# Soot limit of a CO and CO₂ mixture

I want the CO mole fraction above which a gas of CO and CO₂ can lower its Gibbs energy by depositing graphite. I write the reaction in the gasification direction,

$$\mathrm{C(graphite)+CO_2(g)\rightleftharpoons 2\,CO(g)},$$

and $K$ belongs to this direction. Deposition is the reverse reaction. The mole fraction of CO in the gas is $x$, that of CO₂ is $1-x$, the total pressure is $P$, and the standard pressure is $p_0=$ 1 bar. The result I am after is

$$x_s=\frac{-k+\sqrt{k^2+4k}}{2},\qquad k=\frac{K\,p_0}{P},$$

with deposition favoured for $x>x_s$.

## Premises

1. The gas is an ideal mixture of CO and CO₂, with no third component.
2. Temperature $T$ and total pressure $P$ are held fixed while the reaction proceeds.
3. The solid is pure bulk graphite. I take its chemical potential as the standard value $\mu_C^\circ(T)$, so its pressure dependence and any surface energy are left out of the model.
4. The Boudouard reaction is the one reaction allowed.
5. "Deposits" means that forming graphite lowers the Gibbs energy. The derivation concerns equilibrium and contains no rate.

For the two gases, premise 1 gives

$$\mu_{CO}=\mu_{CO}^\circ+RT\ln\frac{xP}{p_0},\qquad \mu_{CO_2}=\mu_{CO_2}^\circ+RT\ln\frac{(1-x)P}{p_0}.$$

The standard reaction Gibbs energy and the equilibrium constant are

$$\Delta_rG^\circ=2\mu_{CO}^\circ-\mu_{CO_2}^\circ-\mu_C^\circ,\qquad K=\exp\!\left(-\frac{\Delta_rG^\circ}{RT}\right).$$

Here $K$ is dimensionless, positive and a function of $T$ alone. The pressure enters later, through $k$.

## Gibbs energy along the deposition path

I follow one mole of feed gas with CO fraction $x_0$, initially without graphite. Let $\xi$ be the amount of graphite formed per mole of feed. Each mole of graphite consumes two moles of CO and releases one mole of CO₂, so per mole of feed

$$n_{CO}=x_0-2\xi,\qquad n_{CO_2}=1-x_0+\xi,\qquad n_{gas}=1-\xi.$$

The carbon balance closes, because $n_{CO}+n_{CO_2}+\xi=1$. The oxygen balance closes too, because $n_{CO}+2n_{CO_2}=2-x_0$ does not depend on $\xi$.

The Gibbs energy per mole of feed is

$$G(\xi)=n_{CO}\,\mu_{CO}+n_{CO_2}\,\mu_{CO_2}+\xi\,\mu_C^\circ.$$

Differentiation gives two kinds of terms, those from the changing amounts and those from the changing chemical potentials:

$$\frac{dG}{d\xi}=-2\mu_{CO}+\mu_{CO_2}+\mu_C^\circ+n_{CO}\frac{d\mu_{CO}}{d\xi}+n_{CO_2}\frac{d\mu_{CO_2}}{d\xi}.$$

I have to show that the last two terms cancel. At fixed $T$ and $P$, and for $0<x<1$,

$$d\mu_{CO}=RT\,\frac{dx}{x},\qquad d\mu_{CO_2}=-RT\,\frac{dx}{1-x}.$$

With $n_{CO}=n_{gas}x$ and $n_{CO_2}=n_{gas}(1-x)$, their weighted sum is

$$n_{gas}RT\left[x\,\frac{dx}{x}-(1-x)\frac{dx}{1-x}\right]=0.$$

This is the Gibbs–Duhem relation for the present gas. What remains is

$$\frac{dG}{d\xi}=\mu_C^\circ+\mu_{CO_2}-2\mu_{CO}.$$

Now I insert the chemical potentials. The standard parts combine to $-\Delta_rG^\circ=RT\ln K$, and the logarithms combine to

$$RT\ln\frac{(1-x)P/p_0}{(xP/p_0)^2}=RT\ln\frac{(1-x)\,p_0}{x^2P}.$$

One power of $P/p_0$ survives, because two gas molecules are consumed for each one released. Therefore

$$\frac{dG}{d\xi}=RT\ln\frac{K p_0(1-x)}{P x^2}=-RT\ln\frac{x^2}{k(1-x)}.$$

## Carbon activity of the gas

The argument of the last logarithm deserves a name:

$$a_C(x)=\frac{x^2}{k(1-x)},\qquad \frac{dG}{d\xi}=-RT\ln a_C.$$

It is the carbon activity of the gas relative to graphite. To see this, I define the carbon potential of the gas as the chemical potential of the carbon that two CO molecules give up when they turn into one CO₂ molecule:

$$\mu_C^{gas}=2\mu_{CO}-\mu_{CO_2}.$$

Comparison with the derivative above gives $\mu_C^{gas}=\mu_C^\circ+RT\ln a_C$. There are three cases:

- $a_C>1$: the derivative is negative, and forming graphite lowers $G$.
- $a_C=1$: gas and graphite are in equilibrium.
- $a_C<1$: the derivative is positive, and forming graphite raises $G$. If graphite is already present, the reverse reaction lowers $G$ and gasifies it.

To convert this criterion into one for $x$, I need $a_C$ to be monotonic. The quotient rule gives

$$\frac{da_C}{dx}=\frac{2x(1-x)+x^2}{k(1-x)^2}=\frac{x(2-x)}{k(1-x)^2}.$$

This is positive for $0<x<1$. Also, $a_C\to0$ as $x\to0$ and $a_C\to\infty$ as $x\to1$. The activity therefore passes through 1 exactly once, from below to above.

## Solving for the limit

At the crossing, $a_C=1$ reads

$$x^2=k(1-x)\quad\Longleftrightarrow\quad x^2+kx-k=0.$$

The roots are

$$x_\pm=\frac{-k\pm\sqrt{k^2+4k}}{2}.$$

Their product is $-k$, which is negative, so one root is positive and the other negative. A mole fraction cannot be negative, which selects the plus sign.

I still have to check that the positive root lies below 1. The polynomial $f(x)=x^2+kx-k$ has $f(0)=-k<0$ and $f(1)=1>0$. It therefore has a root between 0 and 1, and this must be the positive one. Hence

$$\boxed{x_s=\frac{-k+\sqrt{k^2+4k}}{2},\qquad k=\frac{Kp_0}{P},\qquad \text{graphite is favoured for }x>x_s.}$$

Multiplying numerator and denominator by $k+\sqrt{k^2+4k}$ gives an equivalent form:

$$x_s=\frac{2k}{k+\sqrt{k^2+4k}}=\frac{2}{1+\sqrt{1+4/k}}.$$

This form avoids subtracting two nearly equal numbers when $k$ is large. It also shows directly that $x_s$ rises with $k$.

## From the onset to the final state

The sign of $dG/d\xi$ at the feed composition settles the onset. I also want the equilibrium amount of graphite, and proof that a feed below the limit has no lower minimum farther along the path.

During deposition the gas composition is

$$x(\xi)=\frac{x_0-2\xi}{1-\xi},\qquad 0\le\xi\le\frac{x_0}{2}.$$

Its derivative is

$$\frac{dx}{d\xi}=\frac{-2(1-\xi)+(x_0-2\xi)}{(1-\xi)^2}=-\frac{2-x_0}{(1-\xi)^2}<0.$$

Deposition thus makes the remaining gas poorer in CO, and its carbon activity falls.

If $x_0>x_s$, the Gibbs energy first decreases. It stops decreasing when $x(\xi)=x_s$, and it increases beyond that point. This single minimum is the equilibrium state. Setting the composition equal to $x_s$ gives

$$x_0-2\xi_s=x_s(1-\xi_s)\quad\Longrightarrow\quad \xi_s=\frac{x_0-x_s}{2-x_s}.$$

If $x_0\le x_s$, every later composition on the path has $x<x_s$. The derivative $dG/d\xi$ is then positive for $0<\xi<x_0/2$, and the minimum lies at $\xi=0$. No graphite forms from such a feed. The limit $x_s$ is therefore both the onset of the driving force and the boundary between final states with and without graphite.

Pure CO needs a short check, because $\ln(1-x)$ diverges at $x_0=1$. The product $n_{CO_2}\ln(1-x)$ tends to zero there, so $G$ stays continuous. Its slope tends to $-\infty$ as $\xi\to0$ from above. Since $x_s<1$ for every finite $k$, pure CO lies on the graphite side at any finite temperature and pressure within the premises.

## Pressure and temperature

I take the logarithm of $x_s^2=k(1-x_s)$ and differentiate:

$$\left(\frac{2}{x_s}+\frac{1}{1-x_s}\right)dx_s=d\ln k.$$

The bracket equals $(2-x_s)/[x_s(1-x_s)]$, so

$$\frac{dx_s}{d\ln k}=\frac{x_s(1-x_s)}{2-x_s}>0.$$

At fixed temperature $d\ln k=-d\ln P$. Compression lowers the limit and enlarges the range of compositions that deposit graphite.

At fixed pressure the van 't Hoff relation gives $d\ln k/dT=\Delta_rH^\circ/(RT^2)$, and therefore

$$\left(\frac{\partial x_s}{\partial T}\right)_P=\frac{x_s(1-x_s)}{2-x_s}\,\frac{\Delta_rH^\circ}{RT^2}.$$

For a positive reaction enthalpy in the gasification direction, heating raises the limit and cooling lowers it.

Two limiting forms help me check numbers:

- For $k\to0$, the boxed formula gives $x_s/\sqrt{k}\to1$. The limit then scales as $P^{-1/2}$. Since $x_s^2=k(1-x_s)<k$, the value $\sqrt{k}$ is also an upper bound for any $k$.
- For $k\to\infty$, $x_s\to1$. The equilibrium condition in the form $k(1-x_s)=x_s^2$ then gives $k(1-x_s)\to1$, so the CO₂ fraction at the limit approaches $1/k$.

## Illustration: a CO supply line

I consider a line at 700 K and 10 bar. For the equilibrium constant I use a model reaction with an assumed enthalpy $\Delta_rH^\circ=$ 170 kJ/mol and an assumed entropy $\Delta_rS^\circ=$ 175 J/(mol K), both for the gasification direction at the line temperature. The numbers below are results of this model.

The standard Gibbs energy is

$$\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ,$$

which gives 47.5 kJ/mol. The equilibrium constant is then $K=$ 2.85 × 10⁻⁴, and division by $P/p_0$ gives $k=$ 2.85 × 10⁻⁵.

The boxed formula yields

$$x_s=\frac{-k+\sqrt{k^2+4k}}{2},$$

with the value $x_s=$ 0.00533. The upper bound $\sqrt{k}$ is 0.00534. At the limit the partial pressures are 0.0533 bar of CO and 9.95 bar of CO₂.

Heating raises the limit and compression lowers it, as the derivatives of $x_s$ showed for a positive reaction enthalpy. The figure plots $x_s$ against temperature for the model reaction at three fixed pressures, with $\Delta_rH^\circ=$ 170 kJ/mol and $\Delta_rS^\circ=$ 175 J/(mol K) taken as constant over the whole range. Graphite is favoured above each curve, and the curves climb from almost pure CO₂ towards pure CO, later at higher pressure.

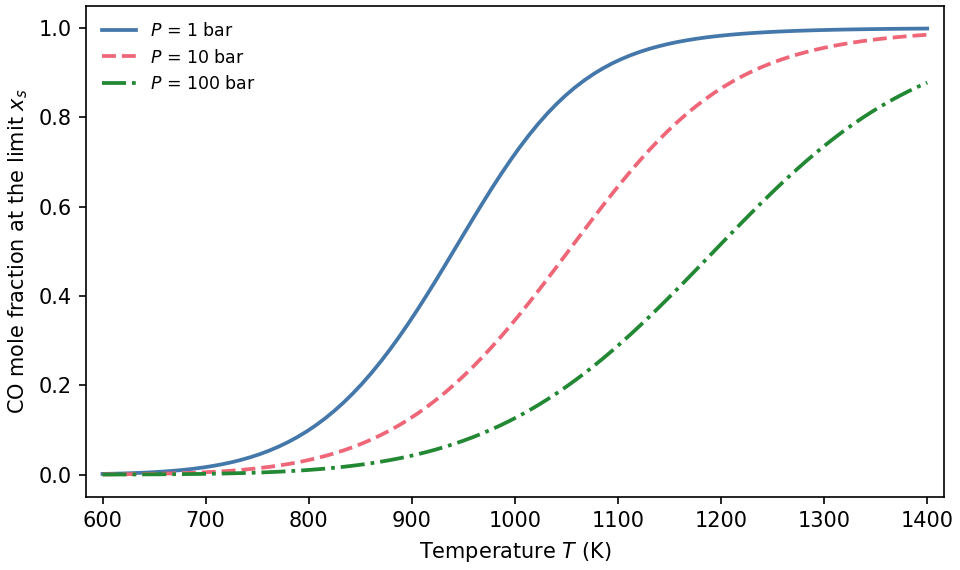

As a feed I take a CO fraction $x_0=$ 0.99, with CO₂ as the remainder. It lies above the limit. Its carbon activity and the initial slope of the Gibbs energy follow from $a_C=x_0^2/[k(1-x_0)]$ and $dG/d\xi=-RT\ln a_C$. The final state follows from $\xi_s$ and the mole balances.

| Quantity | Value |
|---|---|
| Carbon activity of the feed | 3.43 × 10⁶ |
| Initial $dG/d\xi$, kJ/mol | −87.6 |
| Graphite at equilibrium, mol per mol feed | 0.494 |
| Remaining CO, mol per mol feed | 0.00270 |
| CO₂ at equilibrium, mol per mol feed | 0.504 |
| Share of the feed CO consumed, % | 99.7 |

The remaining CO divided by the total remaining gas returns $x_s$, as it must.

Because $K$ rests on assumed parameters, I also shift $\Delta_rG^\circ$ by an assumed 2 kJ/mol in each direction. A higher $\Delta_rG^\circ$ gives $x_s=$ 0.00449, and a lower one gives $x_s=$ 0.00632. In all three cases the limit is below one hundredth. To leave the graphite region at this temperature and pressure, the model gas would have to contain more than 99 percent CO₂. Diluting the CO with CO₂ therefore cannot keep this line outside the graphite region while CO remains its main component.